## Energy spectrum of neutrals born inside a deceleration gap

**Question.** My implanter beamline slows As⁺ from 12 keV to 3 keV in a uniform field across a gap of 80 mm. Some ions capture an electron from the residual gas inside the gap. From then on they are neutral and are no longer slowed. What energy spectrum do these neutrals have when they leave the gap? I expected it to pile up at the low end, because the ions are slowest there and spend more time per millimetre.

---

**Answer.** For a thin gas, the number of neutrals per incoming ion and per unit energy is

$$
\frac{dF}{dE}=\frac{n\,\sigma(E)\,L}{E_1-E_2},\qquad E_2<E<E_1 .
$$

If the capture cross section $\sigma$ is constant, the spectrum is flat and its mean is $(E_1+E_2)/2$. The pile-up does not occur because capture has a fixed probability per unit *length* at given $\sigma$, and a uniform field removes equal energies in equal lengths. The derivation follows.

### Premises and conventions

All energies are kinetic energies. The gap runs from $z=0$ to $z=L$, and $F(E)$ is the number of neutrals with energy below $E$ leaving the gap, per ion that enters it.

1. Singly charged ions enter at $z=0$ with energy $E_1$, moving along $z$. A uniform retarding field brings an ion that stays charged to energy $E_2$ at $z=L$, with $0<E_2<E_1$.
2. The gas has uniform number density $n$, and its particles are at rest.
3. The one collision process considered is capture of a single electron, with cross section $\sigma(E)$. The new neutral keeps the energy and direction that the ion had.
4. A neutral has no further collisions before it leaves the gap.

The thin-gas condition is added in step 4, where its effect can be bounded.

### Step 1: energy as a function of position

Let the retarding field have magnitude $\mathcal E$. The force on an ion of charge $e$ is constant, so the work done against it over a distance $z$ is $e\mathcal E z$, and

$$
E(z)=E_1-e\mathcal E z .
$$

The condition $E(L)=E_2$ fixes $e\mathcal E=(E_1-E_2)/L$. With $\Delta=E_1-E_2$,

$$
E(z)=E_1-\frac{\Delta}{L}\,z,\qquad
z(E)=\frac{L\,(E_1-E)}{\Delta},\qquad
\left|\frac{dz}{dE}\right|=\frac{L}{\Delta}.
$$

Each energy between $E_2$ and $E_1$ therefore belongs to one position. A neutral feels no force from the uniform field, so it leaves with the energy $E(z)$ of its birthplace.

### Step 2: capture per unit length

An ion of speed $v$ moving through gas at rest captures an electron at the rate $n\sigma v$ per unit time. It crosses $dz$ in the time $dt=dz/v$. The capture probability in that slice is

$$
n\sigma v\,dt=n\sigma\,dz .
$$

The speed cancels. A slow ion does stay longer in each millimetre, but it meets gas particles at a proportionally lower rate.

Let $P(z)$ be the fraction of ions still charged at $z$. Captures reduce it according to

$$
\frac{dP}{dz}=-n\,\sigma(E(z))\,P,\qquad P(0)=1 ,
$$

with the solution

$$
P(z)=\exp\!\left[-n\int_0^z\sigma(E(z'))\,dz'\right].
$$

### Step 3: from position to energy

Neutrals with energies between $E$ and $E+dE$ are born in a slice of thickness $(L/\Delta)\,dE$. Their number per incoming ion is the surviving ion fraction times the capture probability in that slice:

$$
dF=P\,n\,\sigma(E)\,\frac{L}{\Delta}\,dE .
$$

In the exponent of $P$, substitute $E'=E(z')$, so that $dz'=-(L/\Delta)\,dE'$. The limits $0$ and $z(E)$ become $E_1$ and $E$. Reversing them absorbs the minus sign, which gives

$$
\frac{dF}{dE}=\frac{n\,\sigma(E)\,L}{\Delta}\,e^{-\tau(E)},\qquad
\tau(E)=\frac{nL}{\Delta}\int_E^{E_1}\sigma(E')\,dE' .
$$

This follows from premises 1–4 without a thin-gas condition.

### Step 4: the thin-gas limit

Write $T=\tau(E_2)$ for the capture depth of the whole gap. Since $\sigma\ge 0$, we have $0\le\tau(E)\le T$. The inequality $1-x\le e^{-x}\le 1$ for $x\ge 0$ then gives

$$
(1-T)\,\frac{n\sigma(E)L}{\Delta}\;\le\;\frac{dF}{dE}\;\le\;\frac{n\sigma(E)L}{\Delta}.
$$

For $T\ll 1$ the two bounds merge, and to first order in $T$

$$
\boxed{\;\frac{dF}{dE}=\frac{n\,\sigma(E)\,L}{E_1-E_2},\qquad E_2<E<E_1\;}
$$

Outside this interval the spectrum is zero, because no ion in the gap has such an energy. Inside it, the spectrum has the same shape as $\sigma(E)$.

The thin-gas spectrum $dF/dE$, divided by the total number of neutrals per incoming ion, is plotted between $E_2=$ 3 keV and $E_1=$ 12 keV for two forms of the cross section. A constant $\sigma$ gives a flat spectrum. With $\sigma\propto 1/v$, the capture rate $n\sigma v$ per unit time is the same at every speed, and the spectrum rises toward low energy as you expected.

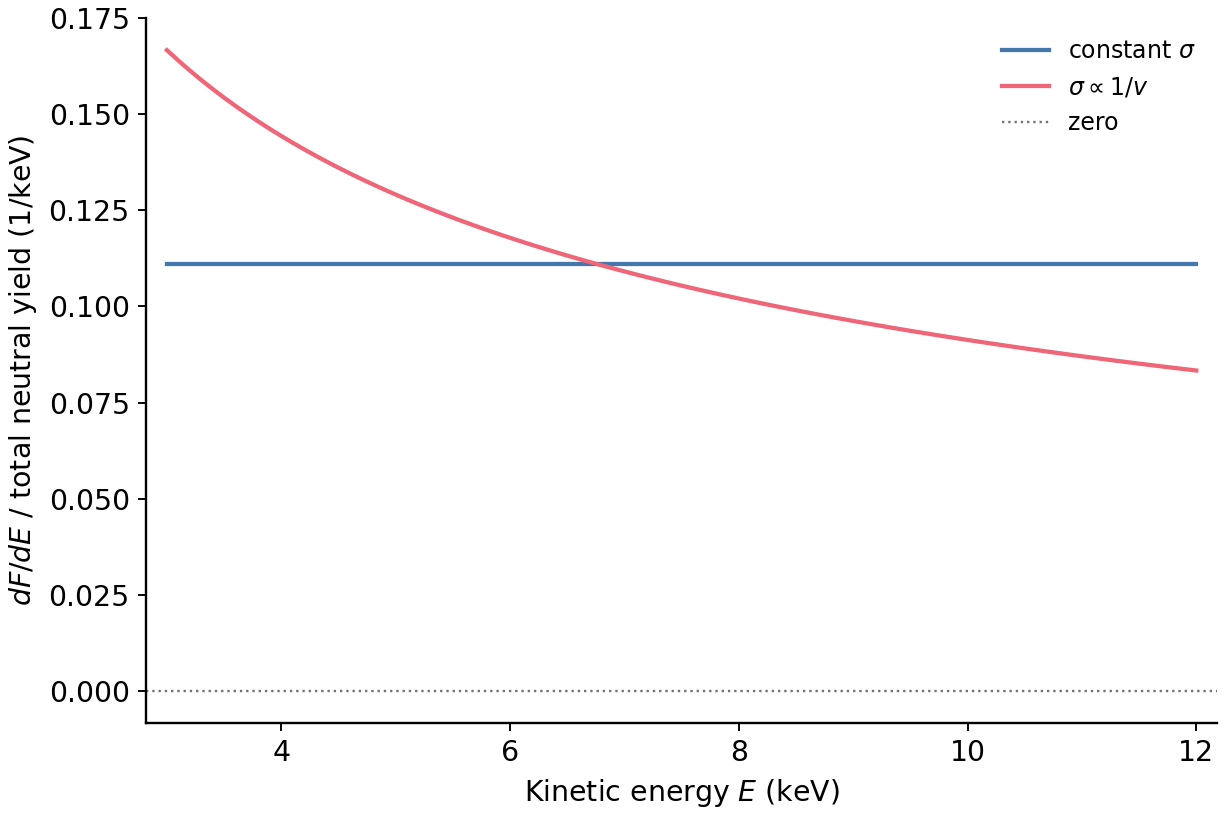

### Step 5: constant cross section

If $\sigma$ does not depend on $E$, then $T=n\sigma L$ and the thin-gas spectrum has the constant height $T/\Delta$. Its integral over the interval is $T$, the total number of neutrals per incoming ion. The mean energy is

$$
\langle E\rangle=\frac{1}{T}\int_{E_2}^{E_1}E\,\frac{T}{\Delta}\,dE
=\frac{E_1^2-E_2^2}{2(E_1-E_2)}=\frac{E_1+E_2}{2}.
$$

With $x=E-\langle E\rangle$, the variance is

$$
\frac1\Delta\int_{-\Delta/2}^{\Delta/2}x^2\,dx=\frac{\Delta^2}{12},
$$

so the standard deviation is $\Delta/\sqrt{12}$.

**Effect of attenuation on the mean.** Keep the factor $e^{-\tau}$ and set $u=(E_1-E)/\Delta$. For constant $\sigma$, $\tau=Tu$, and integration by parts gives

$$
\langle u\rangle=\frac{\int_0^1 u\,e^{-Tu}\,du}{\int_0^1 e^{-Tu}\,du}
=\frac1T-\frac{1}{e^T-1}=\frac12-\frac{T}{12}+O(T^3).
$$

Because $E=E_1-\Delta u$,

$$
\langle E\rangle=\frac{E_1+E_2}{2}+\frac{T\Delta}{12}+O(T^3\Delta).
$$

The shift is upward: more ions are available for capture near the entrance, where their energy is high.

**Effect of a sloping cross section.** Let $E_m=(E_1+E_2)/2$ and

$$
\sigma(E)=\sigma_m\left[1+b\,\frac{E-E_m}{\Delta}\right],\qquad |b|<2,
$$

where the bound on $b$ keeps $\sigma$ positive across the gap. In the thin-gas limit, with $x=E-E_m$, the term linear in $x$ integrates to zero in the normalisation, and

$$
\langle E\rangle=E_m+\frac1\Delta\int_{-\Delta/2}^{\Delta/2}x\left(1+\frac{bx}{\Delta}\right)dx
=E_m+\frac{b\Delta}{12}.
$$

A cross section that rises with energy thus moves the mean up, and one that falls with energy moves it down.

### Numbers for your gap

Take $E_1=$ 12 keV, $E_2=$ 3 keV and $L=$ 80 mm. For the gas, I use a model with an assumed density $n=$ 2 × 10¹¹ cm⁻³ and an assumed constant capture cross section $\sigma=$ 10⁻¹⁵ cm². The neutral yield below belongs to this model.

- **Field:** $\mathcal E=\Delta/(eL)=$ 112.5 kV/m.
- **Capture depth:** $T=n\sigma L=$ 0.00160. To first order this is the number of neutrals per incoming ion. By the bound in step 4, the thin-gas spectrum is too high by at most 0.16 % of its own value.
- **Spectrum:** flat from 3 to 12 keV, with height $T/\Delta=$ 1.78 × 10⁻⁴ neutrals per incoming ion and per keV.
- **Mean energy:** 7.5 keV, with a standard deviation of 2.6 keV. Attenuation raises this mean by 1.2 eV.

The mean neutral therefore leaves with 2.5 times the energy of the decelerated ions. The flat spectrum also gives the share of neutrals that carry more than twice the final ion energy:

$$
\frac{E_1-2E_2}{E_1-E_2},
$$

which is 66.7 % here. They are born in the first 53.3 mm of the gap, since $z(2E_2)=L(E_1-2E_2)/\Delta$. For constant $\sigma$ in the thin-gas limit, changing the gas density changes the number of neutrals but leaves this share and the mean energy unchanged.